Threshold response of a metal surface at 800 nm: which parameter sets the depth?

Question. A short laser pulse heats the electrons of a thick metal layer, and the electrons heat the lattice. I change one thing at a time: the electron-lattice coupling, the electron conductivity, the extinction coefficient, the pulse duration. Which way does the absorbed threshold fluence move, and how far?

Model and conventions

I work with a model interconnect metal, so the numbers below belong to the model. The metal fills z ≥ 0, the beam is wide enough for a one-dimensional treatment, and no electron heat leaves through the surface. F_abs is the absorbed energy per area. Deposition follows exp(−z/δ), with δ = λ/(4πκ) at normal incidence. The conductivity K, the coupling G and the depth δ are constants.

The lattice is a cold sink: in the exchange term it stays at the starting temperature T₀, and I book the energy it receives separately. It conducts no heat itself. With θ = T_e − T₀ and a pulse shape f(t) of unit time integral,

C ∂θ/∂t = K ∂²θ/∂z² − Gθ + (F_abs/δ) exp(−z/δ) f(t).

The threshold is the absorbed fluence at which the energy density received by the lattice at the surface reaches a fixed value u_m.

Inputs: λ = 800 nm is given. I assume κ = 8, K = 200 W/(m K), G = 2 × 10¹⁷ W/(m³ K) and u_m = 2 × 10⁹ J/m³.

The result I need

I integrate the equation over all time. The electrons start at T₀ and return to T₀, so the left side integrates to zero. The lattice receives u(z) = G ∫θ dt. With L = √(K/G) this leaves

L² u″ − u + (F_abs/δ) exp(−z/δ) = 0, with u′(0) = 0 and u → 0 at large depth.

A trial term A exp(−z/δ) requires A = F_abs δ/(δ² − L²). The added term B exp(−z/L) must cancel its slope at the surface, so B = −A L/δ. Hence, for δ ≠ L,

u(z) = F_abs [δ exp(−z/δ) − L exp(−z/L)]/(δ² − L²).

For δ = L the solution is u(z) = F_abs (1 + z/L) exp(−z/L)/(2L). In both cases the integral of u over depth is F_abs, and the surface value is

u(0) = F_abs/(δ + L).

The slope of u is negative at every z > 0, so the surface reaches u_m first. The threshold is

F_th = u_m (δ + L).

For the starting case I get δ = 7.96 nm, L = 31.6 nm and F_th = 79.2 J/m². Here L is larger than δ, so electron diffusion supplies the larger part of the deposition depth.

Prediction by reasoning

1. G doubled. The electrons give up their energy sooner and spread it less. L shrinks by √2, the surface density per absorbed fluence rises, and the threshold falls. Since δ does not shrink, the new threshold lies between 1/√2 and 1 times the old one.

2. K doubled. The electrons carry energy deeper before they lose it. L grows by √2 and the threshold rises, by a factor between 1 and √2. The rise is u_m L(√2 − 1), while the fall in case 1 is u_m L(1 − 1/√2). Their ratio is √2, so doubling K moves the threshold further than doubling G.

3. κ halved. δ doubles and the threshold rises by u_m δ. This is less than the rise in case 2 if δ < (√2 − 1)L, a condition that my inputs meet. I compare absorbed fluences, so a change of reflectance does not enter.

4. Pulse lengthened tenfold at the same absorbed fluence. The time integral of f is still one, and f enters u(z) through nothing else. The threshold stays where it was.

Prediction by calculation

For small changes I differentiate ln F_th:

∂ln F_th/∂ln δ = δ/(δ + L) = 0.201
∂ln F_th/∂ln K = L/[2(δ + L)] = 0.399
∂ln F_th/∂ln G = −L/[2(δ + L)] = −0.399

To first order, a rise of G by 1 % therefore lowers the threshold by 0.399 %. A factor of two is a large step, so I put the new lengths into F_th itself:

1. G doubled: F_th = u_m (δ + L/√2) = 60.6 J/m², a fall of 23.4 %.
2. K doubled: F_th = u_m (δ + √2 L) = 105 J/m², a rise of 33.1 %.
3. κ halved: F_th = u_m (2δ + L) = 95.1 J/m², a rise of 20.1 %.
4. Pulse lengthened: F_th = 79.2 J/m², no change.

The signs and the order of sizes agree with the reasoning.

Only the curve for K rises with the factor applied; those for G and κ fall, and the line for the pulse duration is level. Each shows F_th when one parameter is multiplied by that factor and the others keep their starting values: κ = 8, K = 200 W/(m K) and G = 2 × 10¹⁷ W/(m³ K), with λ = 800 nm and u_m = 2 × 10⁹ J/m³ fixed throughout. All four meet at the factor 1, the starting case with F_th = 79.2 J/m².

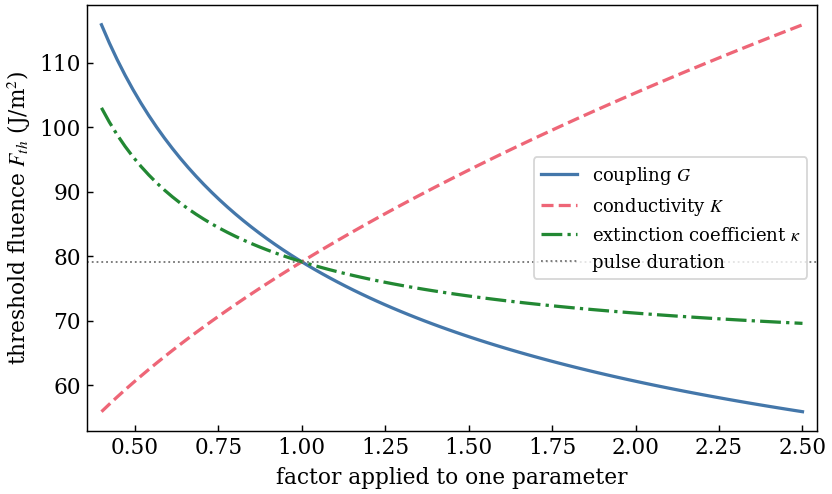

A closer look at the pulse duration

Case 4 deserves a second route, through time. I expand θ in cos(qz), whose slope vanishes at the surface. The source then has the coefficient F_abs/(1 + q²δ²). For constant C each coefficient decays at the rate Γ = (Kq² + G)/C. For a pulse f(t) = exp(−t/τ)/τ that starts at t = 0, a unit source coefficient gives

θ_q(t) = [exp(−t/τ) − exp(−Γt)]/[C(Γτ − 1)], for Γτ ≠ 1.

Its time integral is 1/(CΓ), so G ∫θ_q dt = 1/(1 + q²L²). The duration τ has dropped out. Adding the coefficients at the surface gives

u(0) = (2F_abs/π) ∫₀^∞ dq/[(1 + q²δ²)(1 + q²L²)] = F_abs/(δ + L),

the same value as before.

The duration does change when the energy arrives. Integrated over depth, only q = 0 remains, and the mean arrival time in the lattice is τ + C/G. With an assumed C = 2 × 10⁵ J/(m³ K), a change of τ from 0.1 ps to 1 ps moves this mean from 1.10 ps to 2 ps. The energy comes later, but each depth receives the same total.

The question turned round

By what factor must G grow to halve the threshold? If δ were zero, F_th would scale as 1/√G and a factor of 4 would do. With finite δ, L must absorb the whole reduction, so I expect more than 4.

The condition is δ + L′ = (δ + L)/2, hence L′ = (L − δ)/2. This is positive because L > δ here. Since G scales as 1/L²,

G′/G = 4L²/(L − δ)² = 7.14.

Stronger coupling also has a floor. As G grows without limit, L goes to zero and F_th approaches u_m δ = 15.9 J/m². At finite G the threshold stays above this value, which is the fraction δ/(δ + L) = 0.201 of the starting threshold.